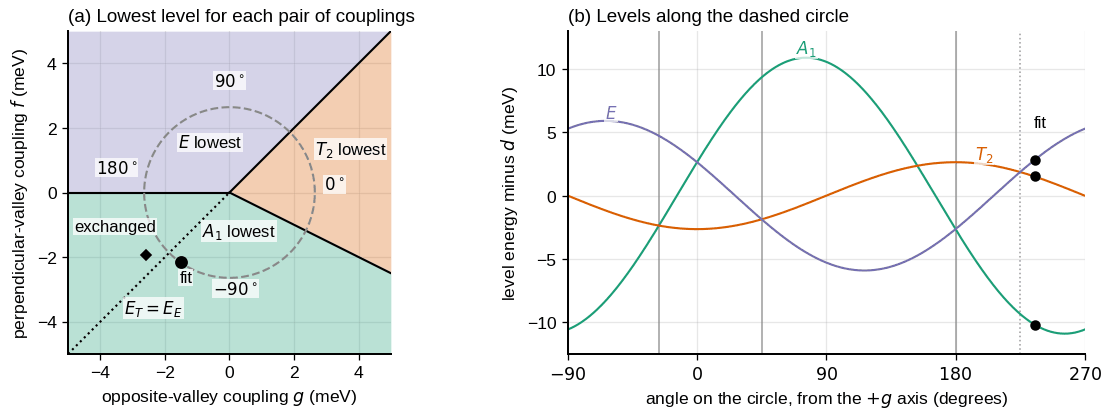

**Problem.** A phosphorus donor in silicon is modelled by six valley states, permuted without extra phases by the tetrahedral site group. Their common diagonal energy is $d$; $g$ couples opposite valleys and $f$ perpendicular ones. The point "fit" reproduces the donor's three lowest levels; the rest of the circle is hypothetical. Where does each of $A_1$, $T_2$ and $E$ win, and what does reversing one coupling cost?

**Solution.** Follow the lowest curve in (b).

*Only $g$ present.* At $0^\circ$, $T_2$ wins: opposite valleys take opposite signs. At $180^\circ$ they take equal signs, and $A_1$ and $E$ share the lowest place. The depth is the same at both angles, so reversing $g$ costs nothing: a pair can satisfy either sign.

*Only $f$ present.* At $-90^\circ$, $A_1$ wins with all six amplitudes equal, near $-10.6$ meV. At $90^\circ$, compare the depth of the winner, $E$. The ratio follows from

$$E_{A_1}-d=4f,\qquad E_E-d=-2f.$$

Positive $f$ favours opposite signs on different axes, but three axes cannot all differ pairwise in sign. This frustration costs half the lowering.

**Result.** $T_2$ needs positive $g$ and a sufficiently weak $f$; otherwise positive $f$ favours $E$ and negative $f$ favours $A_1$. In the fitted donor both couplings are negative, so equal signs satisfy every pair: $A_1$ wins without frustration, and the orbital ground state is single.